Dear colleague,

I model your ethanol, diluted in cyclohexane, as a solute with one donor site A and one acceptor site B, in a solvent that takes no part in the bonding. An A site binds a B site of another molecule, so the solute forms linear chains. Let $\rho$ be the number density of solute molecules, bonded or not, and $X$ the fraction of A sites that are free. If every bond has the same strength $\Delta$, a volume defined below, then

$$X=\frac{2}{1+\sqrt{1+4\rho\Delta}},\qquad \rho_n=\rho X^2(1-X)^{n-1}, \tag{1}$$

where $\rho_n$ is the number density of chains of $n$ molecules. The monomer fraction is $X^2$, the number-average length is $1/X$ and the weight-average length is $(2-X)/X$. In the ideal limit the compressibility factor is $Z=X$.

I derive these results twice. The first route is a chemical equilibrium among chains with a constant $K$. The second counts bonds in the partition function of the molecules, with the closure of Wertheim's first-order thermodynamic perturbation theory (TPT1). The two agree when $K=\Delta$.

## Conventions

There are $N$ solute molecules in a volume $V$ at temperature $T$, with $\rho=N/V$ and $\beta=1/k_BT$. The system is classical, homogeneous and in equilibrium, and the results refer to the thermodynamic limit. The solvent is held at fixed chemical potential and integrated out, as in McMillan–Mayer theory. The solute then has the statistical mechanics of a gas with effective interactions, whose pressure is the osmotic pressure $\Pi$. I write $F$ for the Helmholtz free energy of this gas and define $Z=\beta\Pi/\rho$. Your molar concentration is $c=\rho/N_A$, and the equilibrium constant on that scale is $N_AK$.

Three bonding rules hold in both derivations:

1. A bond joins an A site to a B site; there are no A–A or B–B bonds.
2. A site holds at most one bond.
3. There are no closed rings, including the ring formed by a doubly bonded pair.

By the first two rules, $X$ is also the fraction of free B sites. By all three, a cluster of $n$ molecules is a chain with $n-1$ bonds, a free A site at one end and a free B site at the other. Counting molecules and counting free A sites therefore give

$$\sum_{n\ge1}n\rho_n=\rho,\qquad \rho_{\rm ch}\equiv\sum_{n\ge1}\rho_n=\rho X, \tag{2}$$

where the chain density $\rho_{\rm ch}$ includes the monomers. The monomer fraction is $\alpha_1=\rho_1/\rho$, the fraction of molecules with both sites free. The number and weight averages of the length are

$$\langle n\rangle_{\rm n}=\frac{\sum n\rho_n}{\sum\rho_n},\qquad \langle n\rangle_{\rm w}=\frac{\sum n^2\rho_n}{\sum n\rho_n}. \tag{3}$$

## First derivation: chemical equilibrium among chains

### The free energy of the mixture

Treat each chain length as a chemical species $\mathrm E_n$, with the reactions $\mathrm E_n+\mathrm E_1\rightleftharpoons\mathrm E_{n+1}$ for all $n\ge1$. The continuous-association model has two premises: the species form an ideal mixture, and all these reactions have the same equilibrium constant.

The first premise gives the chemical potentials as $\beta\mu_n=\beta\mu_n^\circ+\ln(\rho_nv)$, where $v$ is an arbitrary fixed volume. By the second, each bond changes the standard chemical potential by the same amount, which I write as $-k_BT\ln(K/v)$; this defines $K$ as a volume. I choose $\mu_1^\circ=0$, which shifts $F$ by a term proportional to $N$ and affects neither the distribution nor the pressure. Then $\beta\mu_n^\circ=-(n-1)\ln(K/v)$, and the free energy density $\phi=\beta F/V$ is

$$\phi=\sum_{n\ge1}\rho_n\left[\ln(\rho_nv)-1-(n-1)\ln\frac Kv\right]. \tag{4}$$

Equilibrium is the minimum of $\phi$ at fixed $\rho$. Each term is strictly convex in its $\rho_n$ and the constraint is linear, so a stationary point is the unique minimum. With a Lagrange multiplier $\lambda$ for the first sum in (2), the condition is

$$\beta\mu_n=\ln(\rho_nv)-(n-1)\ln\frac Kv=n\lambda. \tag{5}$$

The case $n=1$ gives $\lambda=\ln(\rho_1v)$. When this is put back into (5), $v$ cancels:

$$\rho_n=\rho_1p^{\,n-1},\qquad p\equiv K\rho_1. \tag{6}$$

Successive densities thus obey $\rho_{n+1}=K\rho_n\rho_1$, which identifies $K$ as the mass-action constant of every step.

### The distribution

A finite $\rho$ requires $p<1$. The geometric series, and the results of multiplying it by $p$ and differentiating, once and then again, are

$$\sum_{n\ge1}p^{n-1}=\frac1{1-p},\quad \sum_{n\ge1}np^{n-1}=\frac1{(1-p)^2},\quad \sum_{n\ge1}n^2p^{n-1}=\frac{1+p}{(1-p)^3}. \tag{7}$$

The first two turn (2) into $\rho X=\rho_1/(1-p)$ and $\rho=\rho_1/(1-p)^2$. Dividing one by the other, and then solving the second for $\rho_1$, gives

$$X=1-p,\qquad \rho_1=\rho X^2. \tag{8}$$

The definition $p=K\rho_1$ now reads $1-X=K\rho X^2$. The two roots of this quadratic have the product $-1/(K\rho)$, so one is positive and one negative. The positive root is

$$X=\frac{\sqrt{1+4\rho K}-1}{2\rho K}=\frac{2}{1+\sqrt{1+4\rho K}}. \tag{9}$$

It lies between zero and one, so the series converge at every finite density. Equations (6) and (8) give the Flory distribution,

$$\rho_n=\rho X^2(1-X)^{n-1}. \tag{10}$$

A fraction $X(1-X)^{n-1}$ of the chains has length $n$, and a fraction $nX^2(1-X)^{n-1}$ of the molecules belongs to such chains. Inserting (7) in (3) yields

$$\langle n\rangle_{\rm n}=\frac1{1-p}=\frac1X,\qquad \langle n\rangle_{\rm w}=\frac{1+p}{1-p}=\frac{2-X}{X}=\sqrt{1+4\rho K}. \tag{11}$$

The ratio of the two averages is $2-X$, which rises from one at infinite dilution towards two as $K\rho$ grows.

### The thermodynamics

By (5), the bracket in (4) equals $n\lambda-1$ at equilibrium. Hence

$$\phi=\lambda\rho-\rho_{\rm ch}=\rho\left[\ln(\rho v)+2\ln X-X\right].$$

The same molecules without bonds have $\phi=\rho[\ln(\rho v)-1]$. The difference, divided by $\rho$, is the association free energy per molecule in units of $k_BT$:

$$\frac{\beta F_{\rm assoc}}{N}=2\ln X+1-X. \tag{12}$$

The pressure follows from $\beta\Pi=\sum\rho_n\beta\mu_n-\phi$. The sum equals $\lambda\rho$, so

$$\beta\Pi=\rho_{\rm ch},\qquad Z=X. \tag{13}$$

This is van 't Hoff's law with each chain counted as one particle. The chemical potential per solute molecule is $k_BT\lambda=k_BT\ln(\rho X^2v)$, so the activity coefficient on the density scale equals the monomer fraction $X^2$.

## Second derivation: counting bonds in the partition function

### The expansion in bonds

Now there is a single species, and no chain is given a chemical potential. I take the effective energy to be a sum over pairs: a repulsive reference potential $u_R(r)$, plus a short-ranged attraction $u_{AB}(i,j)\le0$ between the A site of molecule $i$ and the B site of molecule $j$. The attraction depends on the positions and orientations of both molecules. For each ordered pair define the Mayer function $f_{ij}=e^{-\beta u_{AB}(i,j)}-1$. The functions $f_{ij}$ and $f_{ji}$ describe the two different ways of joining the same two molecules.

The canonical partition function $Q$, divided by that of the reference fluid at the same $N$, $V$ and $T$, is a reference average:

$$\frac{Q}{Q_R}=\Big\langle\prod_{i\ne j}(1+f_{ij})\Big\rangle_R. \tag{14}$$

Multiply out the product, and call each factor $f_{ij}$ in a term a bond from $i$ to $j$. I take the sites to be so placed that two bonds on one site would force two cores to overlap, so such terms vanish and rule 2 holds. Terms with closed rings are dropped under rule 3. Each remaining term divides the $N$ labelled molecules into directed chains.

A term with a single bond has the average $\langle f_{12}\rangle_R=\Delta/V$ for large $N$, with

$$\Delta=\int d^3r\;g_R(r)\,\langle f_{12}\rangle_\Omega. \tag{15}$$

Here $g_R$ is the pair distribution function of the reference fluid, and $\langle\cdots\rangle_\Omega$ is the normalised average over the orientations of both molecules. Through $g_R$, the strength $\Delta$ depends on the total density $\rho$.

The first-order closure assigns to a term with $M$ bonds the average $(\Delta/V)^M$. For uncorrelated molecules this follows by integration: the molecule at the end of a chain contributes $\Delta/V$ wherever its partner is and however it is turned, and the step can be repeated until no bond is left. For a correlated reference fluid the factorisation is a premise. With it,

$$\frac Q{Q_R}=\sum_{M=0}^{N-1}W(N,M)\left(\frac\Delta V\right)^M, \tag{16}$$

where $W(N,M)$ is the number of allowed ways to place $M$ bonds on $N$ labelled molecules.

### The number of bond patterns

Place the bonds one at a time. When $m$ are in place there are $N-m$ chains, hence $N-m$ free A sites and $N-m$ free B sites. Any free A site may be chosen. Its partner may be any free B site except the one on its own chain, which leaves $N-m-1$ choices. Each final pattern is reached in $M!$ orders, so

$$W(N,M)=\frac1{M!}\prod_{m=0}^{M-1}(N-m)(N-m-1)=\frac{N!\,(N-1)!}{M!\,(N-M)!\,(N-M-1)!}. \tag{17}$$

### The largest term

The sum (16) has $N$ positive terms, so it lies between its largest term and $N$ times that term. Since $(\ln N)/N\to0$, the largest term fixes the free energy per molecule in the thermodynamic limit.

Let $\xi=1-M/N$ be the fraction of free A sites in a term. Apply Stirling's formula, $\ln k!\simeq k\ln k-k$, to (17). The terms in $\ln N$ add up to $N(1-\xi)\ln N$ and combine with $M\ln(\Delta/V)$ into $N(1-\xi)\ln(\rho\Delta)$. The logarithm of the term is then $-Na(\xi)$ to leading order in $N$, with

$$a(\xi)=2\xi\ln\xi+(1-\xi)\ln\frac{1-\xi}{\rho\Delta}+1-\xi. \tag{18}$$

Its derivatives are

$$a'(\xi)=\ln\frac{\rho\Delta\,\xi^2}{1-\xi},\qquad a''(\xi)=\frac2\xi+\frac1{1-\xi}>0. \tag{19}$$

The first derivative runs from $-\infty$ to $+\infty$ on $0<\xi<1$, so there is a single minimum. Terms at any fixed distance from it in $\xi$ are suppressed exponentially in $N$. The position of the minimum is therefore the equilibrium fraction $X$, and $a'(X)=0$ gives

$$1-X=\rho\Delta X^2,\qquad\text{or}\qquad X=\frac1{1+\rho\Delta X}. \tag{20}$$

This is the TPT1 mass-action equation for two sites, and its positive root is the first formula in (1). At the minimum, $(1-X)/(\rho\Delta)=X^2$, and (18) becomes

$$\frac{\beta(F-F_R)}{N}=a(X)=2\ln X+1-X. \tag{21}$$

This is the TPT1 free energy, with a contribution $\ln X-X/2+1/2$ from each of the two sites.

### The pressure

The compressibility factor is $Z=\rho\,\partial(\beta F/N)/\partial\rho$ at fixed $T$. Because $a$ is stationary in $\xi$, the change of $X$ with density drops out of this derivative. What remains is the explicit dependence of (18) on $\ln(\rho\Delta)$, whose coefficient is $-(1-X)$:

$$Z=Z_R-(1-X)\left(1+\rho\frac{\partial\ln\Delta}{\partial\rho}\right). \tag{22}$$

I define the ideal limit by $Z_R=1$ and $\Delta=\Delta_0$, where $\Delta_0$ is (15) with the low-density form $g_R=e^{-\beta u_R}$ and does not depend on $\rho$. The product $\rho\Delta_0$ may have any value. In this limit (22) gives $Z=1-(1-X)=X$.

### The distribution

All patterns with the same $M$ have the same weight in (16), so the mean number $N_n$ of chains of length $n$ follows from a count. Let $C=N-M\ge2$ be the number of chains. A directed chain of $n$ labelled molecules can be chosen in $N!/(N-n)!$ ways. The other $N-n$ molecules must then carry the other $M-n+1$ bonds. For $1\le n\le M+1$,

$$N_n=\frac{N!}{(N-n)!}\,\frac{W(N-n,M-n+1)}{W(N,M)}=C\,\frac{\binom{N-n-1}{C-2}}{\binom{N-1}{C-1}}. \tag{23}$$

Cancelling the factorials gives

$$N_n=C(C-1)\,\frac{M(M-1)\cdots(M-n+2)}{(N-1)(N-2)\cdots(N-n)}, \tag{24}$$

with $n-1$ factors in the numerator of the fraction and $n$ in its denominator. Let $N\to\infty$ at fixed $n$, with $C/N\to X$ and $M/N\to1-X$. Then $N_n/N\to X^2(1-X)^{n-1}$, which is the second formula in (1). For $n=1$ the monomer fraction is $X^2$, so the two sites of a molecule are free independently of each other.

The number-average length is $N/C\to1/X$. For the weight average I use the Chu–Vandermonde convolution in the form

$$\sum_n\binom n2\binom{N-n-1}{C-2}=\binom N{C+1}.$$

With (23) it gives $\sum\binom n2N_n=NM/(C+1)$. Since $n^2=n+2\binom n2$ and $\sum nN_n=N$,

$$\langle n\rangle_{\rm w}=1+\frac{2M}{C+1}\;\longrightarrow\;\frac{2-X}{X}. \tag{25}$$

## What each route assumes

Both routes use the three bonding rules, a solvent that does not compete for the sites, and the thermodynamic limit.

**The chemical route** assumes that the chains can be treated as species, that these species mix ideally, and that one constant $K$ governs every step. It needs no pair potential, and it leaves the value and the temperature dependence of $K$ as input. The equality $Z=X$ comes from ideal mixing together with the count of one free A site per chain, so it holds even when the constants of the steps differ.

**The bond-counting route** assumes a pairwise additive energy, a reference fluid with known $Z_R$ and $g_R$, and the factorisation of bond averages. It supplies $\Delta$ through (15), and it allows a nonideal reference. Equal bond strengths follow from its premises: pair additivity keeps a bond from changing the energy of the next, and the factorisation omits the correlations between bonds, including those from the repulsion of non-adjacent members of a chain. Equations (1) and (22) hold under these premises, while $Z=X$ needs the ideal limit as well.

### The identification of the constants

In the ideal limit, equations (9)–(13) coincide with (1), (21), (22) and (25) when $K=\Delta_0$. The second virial coefficient fixes this identification without the closure. The Boltzmann factor of a pair is $e^{-\beta u_R}(1+f_{12})(1+f_{21})$, and rule 3 removes the product $f_{12}f_{21}$. Therefore

$$B_2=-\frac12\int d^3r\,\left\langle e^{-\beta u_R}(1+f_{12}+f_{21})-1\right\rangle_\Omega=B_{2R}-\Delta_0. \tag{26}$$

The two ways of joining the pair cancel the factor $1/2$. Expanding (9) gives $Z=1-K\rho+\cdots$ for the chemical model, so matching the association parts of $B_2$ requires $K=\Delta_0$, with no symmetry factor.

The equivalence extends to a nonideal reference if you change the chemical premises in two ways. Add to (4) the excess free energy density of the reference fluid, taken as a function of the total density $\rho$, and let $K$ depend on $\rho$. Both are constants in a minimisation at fixed $\rho$, so (6)–(12) stand. With $K(\rho)=\Delta(\rho)$ the two free energies are the same function of density, and both give (22). With a constant $K$ the chemical model gives $Z=Z_R-1+X$ instead, which lacks the derivative term of (22).

### A test of equal constants

From a monomer fraction $\alpha_1$ you can form, by (8) and (9), the apparent constant

$$K_{\rm app}=\frac{1-\sqrt{\alpha_1}}{\rho\,\alpha_1}. \tag{27}$$

In the ideal mixture with equal constants it equals $K$ at every concentration. Suppose instead that the first step has a constant $K_2=sK$ and all later steps have $K$. Then $\rho_n=s\rho_1p^{n-1}$ for $n\ge2$, and (7) gives

$$\frac1{\alpha_1}=1+s\,\frac{p(2-p)}{(1-p)^2},\qquad \frac{K_{\rm app}}K=\frac{1-\sqrt{\alpha_1}}p. \tag{28}$$

At high dilution $p\to0$ and $1-\sqrt{\alpha_1}\simeq sp$, so $K_{\rm app}\to K_2$. At large $K\rho$, $p\to1$ and $\alpha_1\to0$, so $K_{\rm app}\to K$. Within the ideal mixture of open chains, a drift of $K_{\rm app}$ with concentration thus shows that the constants are unequal.

## The ideal limit in a model solution

For the reference I take hard spheres of assumed diameter $\sigma$ = 0.45 nm, with packing fraction $\eta=\pi\rho\sigma^3/6$. I adopt the Carnahan–Starling expressions for their compressibility factor and contact value:

$$Z_R=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3},\qquad g_R(\sigma)=\frac{1-\eta/2}{(1-\eta)^3}. \tag{29}$$

The attraction is a square well with an assumed molar depth $N_A\varepsilon$ = 20 kJ/mol and an assumed orientation-averaged volume $\kappa$ = 0.001 nm³. It lies just outside the core, and I set $g_R$ equal to its contact value across it. The numbers that follow belong to this model and are not properties of ethanol in cyclohexane. Equation (15) gives

$$\Delta=g_R(\sigma)\,\Delta_0,\qquad \Delta_0=\kappa\,(e^{\beta\varepsilon}-1),\qquad \rho\frac{\partial\ln\Delta}{\partial\rho}=\frac{\eta(5-2\eta)}{(1-\eta)(2-\eta)}. \tag{30}$$

The ideal limit is here $\eta\to0$ at fixed $\rho\Delta_0$. At 300 K, $\Delta_0$ is 3.03 nm³, which corresponds to $N_AK$ = 1.83 L/mol.

A bond in (14) carries the weight $e^{\beta\varepsilon}-1$, whereas a pair inside the well carries $e^{\beta\varepsilon}$. The mean number of pairs inside the well is $\partial\ln Q/\partial(\beta\varepsilon)$, which by (18) and (30) equals $N(1-X)/(1-e^{-\beta\varepsilon})$. A geometric count of bonds therefore exceeds $N(1-X)$ by the fraction $1/(e^{\beta\varepsilon}-1)$, here 0.033 percent.

In the table, the columns marked "ideal" use $K=\Delta_0$ and hold for both routes. The columns marked "cores" use (1) and (22) with (29) and (30).

| $c$ (mol/L) | $\rho\Delta_0$ | $X=Z$, ideal | $X^2$, ideal | $\langle n\rangle_{\rm n}$, ideal | $\langle n\rangle_{\rm w}$, ideal | $X$, cores | $Z$, cores |
|---|---|---|---|---|---|---|---|
| 0.01 | 0.0183 | 0.982 | 0.965 | 1.018 | 1.036 | 0.982 | 0.983 |
| 0.1 | 0.183 | 0.864 | 0.746 | 1.158 | 1.316 | 0.863 | 0.874 |
| 1 | 1.83 | 0.515 | 0.265 | 1.941 | 2.883 | 0.503 | 0.590 |

At 1 mol/L the packing fraction is 0.0287. The cores raise $\Delta$ and thereby lower $X$ by 2.4 percent, while they raise $Z$ by 14 percent above its ideal value. At this concentration the ideal limit thus describes the model's free-site fraction better than its osmotic pressure.

The free-site fraction with cores stays close to the ideal curve $X=Z$ as the concentration rises, whereas $Z$ leaves it, passes through a minimum and climbs again as the repulsion gains on the association. The curves follow from (1) and (22), in the ideal limit and with the cores of (29) and (30), at 300 K with $\sigma$ = 0.45 nm and $\Delta_0$ = 3.03 nm³.

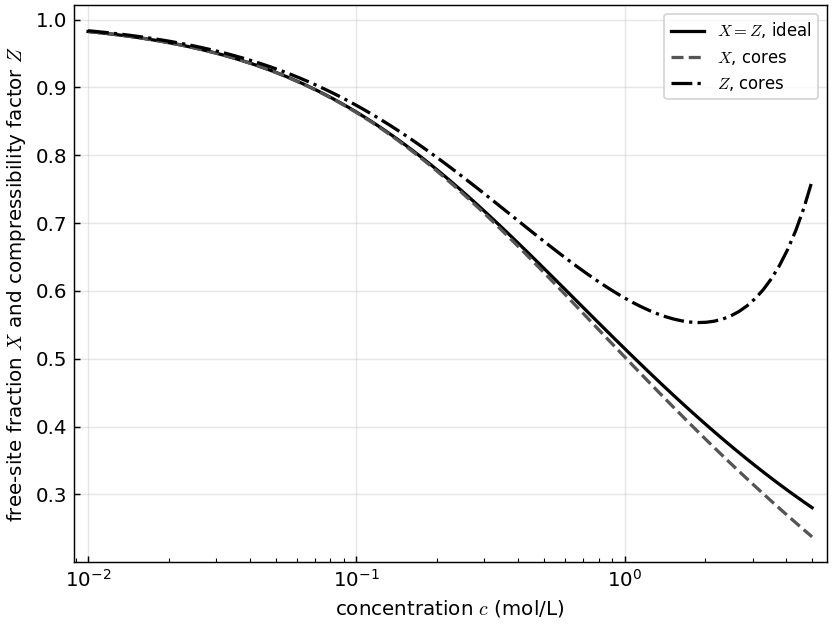

The cores also affect a constant extracted at high dilution. If you read an osmotic $Z$ as $X$ and form $(1-Z)/(\rho Z^2)$, then by (26) this quantity tends to $\Delta_0-B_{2R}$ as $\rho\to0$, with $B_{2R}=2\pi\sigma^3/3$. In the model that is 6.3 percent below $\Delta_0$. The monomer fraction, inserted in (27), gives $\Delta(\rho)$ at each concentration and tends to $\Delta_0$ itself.